OPTIMUM PERMITTIVITY UNDER A LINEAR BARRIER TRADE-OFF

PROBLEM

A capacitor consists of a dielectric film between two identical metal electrodes, as in a stack with a ZrO2-based dielectric between TiN electrodes. The dielectric is to be chosen from a family whose members differ in relative permittivity k. Within the family the electron barrier φ, measured from the electrode Fermi level to the conduction band edge of the film, falls linearly with permittivity:

φ(k) = φ0 − c k, with φ0 > 0 and c > 0.   (1)

Both φ0 and c are energies, since k is a pure number. All members are compared at the same equivalent oxide thickness and have the same tunnelling mass m.

(a) Find how the direct-tunnelling attenuation depends on k and φ.
(b) Find the permittivity that maximises it, and the barrier at that point.
(c) Confirm the maximum without calculus.
(d) Find the loss of attenuation near the optimum, and the best choice when k is restricted to an interval.
(e) Find the shift of the optimum to first order in a small applied voltage.
(f) Evaluate the results for a model capacitor.

PREMISES AND CONVENTIONS

1. The film is uniform and free of charge, and image-force lowering is left out of the model. Without applied voltage the barrier is therefore rectangular, with height φ and width t.

2. The electron has the energy of the emitter Fermi level and moves along the film normal x. In the film it obeys the one-dimensional Schrödinger equation with the constant mass m.

3. The attenuation A is the natural logarithm of the ratio of |ψ|² at the entrance, x = 0, to |ψ|² at the exit, x = t, taken for the decaying solution. A larger A means stronger suppression.

4. The leakage current density is J = J0 exp(−A), with a prefactor J0 that does not depend on k. Direct tunnelling is the sole conduction path in the model.

5. The equivalent oxide thickness t_eq is the thickness of a reference oxide of relative permittivity k_r that has the same capacitance per area as the film.

6. The permittivity is treated as a continuous variable on 0 < k < φ0/c, the interval on which k and φ are both positive.

SOLUTION

(a) Attenuation at fixed equivalent oxide thickness

The capacitance per area of the film is ε0 k/t, and that of the reference oxide is ε0 k_r/t_eq. Premise 5 equates them, so

t = k t_eq/k_r.   (2)

At fixed t_eq the physical thickness is proportional to k.

Inside the barrier the potential energy exceeds the electron energy by φ. The Schrödinger equation becomes

(ħ²/2m) ψ″ = φ ψ.

Its decaying solution is ψ(x) = ψ(0) exp(−κx), with

κ = √(2mφ)/ħ.

Hence |ψ(0)|²/|ψ(t)|² = exp(2κt), and premise 3 gives A = 2κt. Inserting (2) yields

A = B k √φ, with B = 2 t_eq √(2m)/(ħ k_r).   (3)

The factor B contains neither k nor φ. At fixed equivalent oxide thickness and tunnelling mass, the attenuation therefore scales as k√φ. One factor k comes from the physical thickness, and the root of φ comes from the decay constant.

(b) The optimum

With (1), maximising A amounts to maximising

f(k) = k √(φ0 − c k).

The product rule and the chain rule give

f′(k) = √φ − c k/(2√φ) = (2φ − c k)/(2√φ).

Replacing φ by φ0 − c k in the numerator gives

f′(k) = (2φ0 − 3c k)/(2√φ).   (4)

The denominator is positive on the whole interval. The numerator is linear in k and has one zero, at

k* = 2φ0/(3c).   (5)

This point lies inside the interval, because 2/3 < 1. For k < k* the numerator is positive and f rises; for k > k* it is negative and f falls. The stationary point is therefore the global maximum of f on the interval.

The barrier at the optimum follows from (1):

φ* = φ0 − c · 2φ0/(3c) = φ0/3.   (6)

At the optimum the barrier has dropped to one third of its extrapolated value at k = 0. The largest attenuation is

A* = B k* √φ* = 2B φ0^(3/2)/(3√3 c).   (7)

By premise 4, the same k* gives the smallest leakage current density.

(c) Confirmation without calculus

Since f is positive, f and f² have their maximum at the same place. Write

f² = k² φ = (4/c²) · (c k/2) · (c k/2) · φ.

The three factors c k/2, c k/2 and φ are positive, and by (1) their sum is c k + φ = φ0. The inequality between the arithmetic and geometric means states that the product of three positive numbers with sum φ0 is at most (φ0/3)³, with equality when all three are equal. Hence

f² ≤ 4φ0³/(27c²),

with equality for c k/2 = φ = φ0/3. This reproduces (5) and (6), and the square root of the bound reproduces (7).

(d) Loss near the optimum and restricted choice

Let u = k/k*. Then c k = 2φ0 u/3, and

φ = φ0 − 2φ0 u/3 = (φ0/3)(3 − 2u).

Dividing (3) by its value at the optimum gives

A/A* = u √(3 − 2u), for 0 < u < 3/2.   (8)

The parameters φ0, c, m and t_eq have cancelled from this ratio. To expand it about u = 1, take the logarithm L(u) = ln u + (1/2) ln(3 − 2u). Its derivatives are

L′(u) = 1/u − 1/(3 − 2u),
L″(u) = −1/u² − 2/(3 − 2u)².

At u = 1 these give L = 0, L′ = 0 and L″ = −3. With δ = u − 1, the exponential of L is

A/A* = 1 − (3/2) δ² + O(δ³).   (9)

A fractional deviation δ from the optimum thus lowers the attenuation in second order. To this order in the exponent, the current density rises by the factor exp[(3/2) A* δ²].

The full ratio (8) is compared with its quadratic approximation from (9), both plotted against u = k/k*; no other parameter enters. The curves share their maximum at u = 1 and stay close around it. Farther away the approximation runs too low below the optimum and too high above it, where the full ratio drops to zero at u = 3/2.

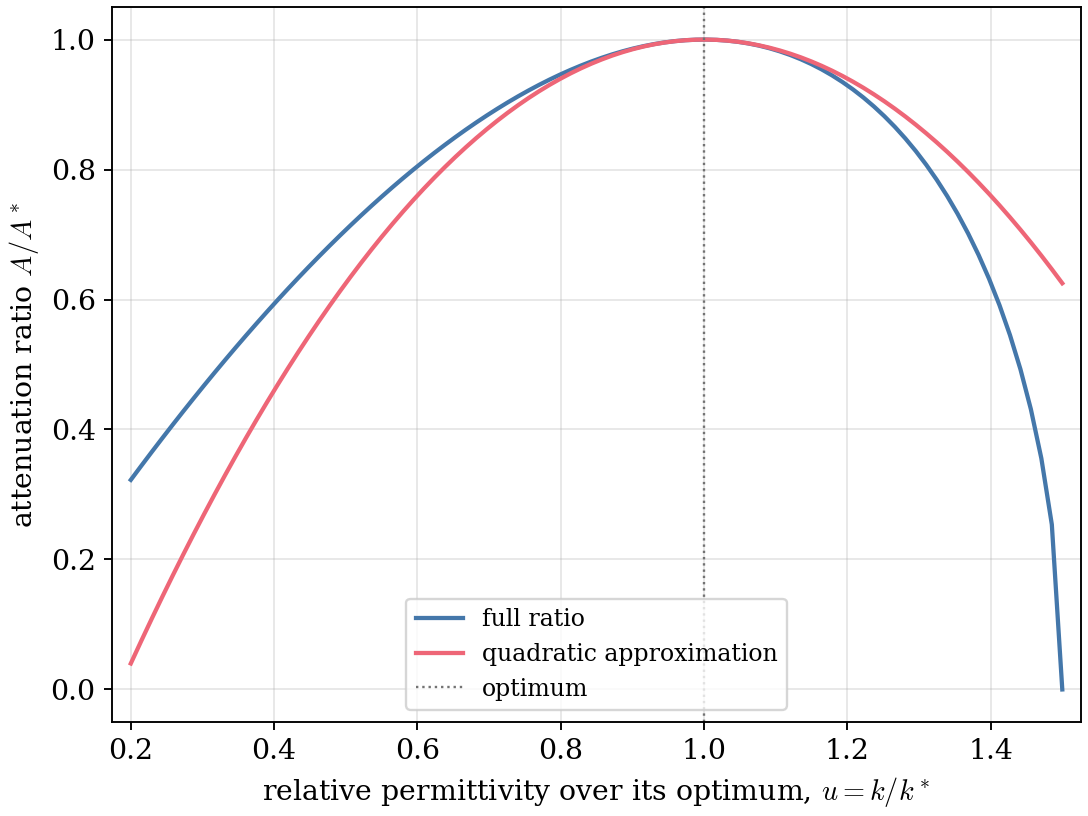

Now suppose that the family offers permittivities from k1 to k2, with 0 < k1 < k2 < φ0/c. The sign of (4) settles the choice:

• If k2 < k*, then A rises throughout the range and k2 is best.
• If k1 > k*, then A falls throughout the range and k1 is best.
• If k* lies in the range, k* is best.

(e) Shift by a small applied voltage

Let a voltage V > 0 be applied, and let v = eV be the corresponding energy, with e the elementary charge and v < φ. In the uniform, charge-free film the potential is linear. The barrier seen by an electron from the emitter Fermi level is φ − v x/t. For this sloping barrier the attenuation is taken in the WKB form, twice the integral of the local decay constant:

A_v = (2√(2m)/ħ) ∫₀ᵗ √(φ − v x/t) dx.

The substitution s = φ − v x/t, with dx = −(t/v) ds, gives

A_v = (2√(2m) t/ħ) S, with S = (2/(3v)) [φ^(3/2) − (φ − v)^(3/2)].   (10)

The binomial series reads

(φ − v)^(3/2) = φ^(3/2) − (3/2) v √φ + (3/8) v²/√φ + O(v³).

Inserting it into S gives

S = √φ − v/(4√φ) + O(v²) = √(φ − v/2) + O(v²).   (11)

To first order the sloping barrier acts like a rectangular one with the mean height φ − v/2. With (2), A_v = B k S, so the function to be maximised is

k S = k √(φ0 − v/2 − c k) + O(v²).

The leading term has the form treated in (b), with φ0 replaced by φ0 − v/2. The remainder is smooth in k near k*, so it changes the derivative with respect to k by O(v²). The second derivative of f at k* is −3c/(2√φ*), which is not zero. The implicit function theorem then ensures that the stationary point moves smoothly with v, and that the remainder displaces it by O(v²). Therefore

k*(v) = (2φ0 − v)/(3c) + O(v²).   (12)

The voltage lowers the optimum permittivity. By (1), the emitter-side barrier at the shifted optimum is (φ0 + v)/3 to first order.

(f) Numerical illustration

Take a model capacitor of the kind named in the problem, a ZrO2-based dielectric between TiN electrodes. Its parameters are assumed, so the results belong to the model:

• assumed barrier extrapolated to k = 0: φ0 = 3.0 eV
• assumed barrier slope: c = 0.05 eV per unit of k
• assumed tunnelling mass: m = 0.2 electron masses
• assumed reference permittivity: k_r = 3.9
• prescribed equivalent oxide thickness: t_eq = 0.5 nm

Equations (5) and (6) give the optimum:

k* = 40
φ* = 1 eV

Equation (2) gives the physical thickness t = 5.13 nm. The attenuation from (3) is A* = 23.5, which corresponds to a factor exp(−A*) = 6.2 × 10⁻¹¹ in |ψ|².

Two other members of the model family, at the same equivalent oxide thickness, show both sides of the maximum:

• k = 25: φ = 1.75 eV, t = 3.21 nm, A = 19.4. The current density is 58.6 times that at the optimum.
• k = 50: φ = 0.500 eV, t = 6.41 nm, A = 20.8. The current density is 15.3 times that at the optimum.

The first film has the higher barrier but is too thin; the second is thicker but has too low a barrier. Both have a smaller attenuation than the film at k*.

With an applied voltage of 0.3 V, equation (12) places the optimum at k = 38.00. Numerical maximisation of k S with S from (10) gives k = 37.95.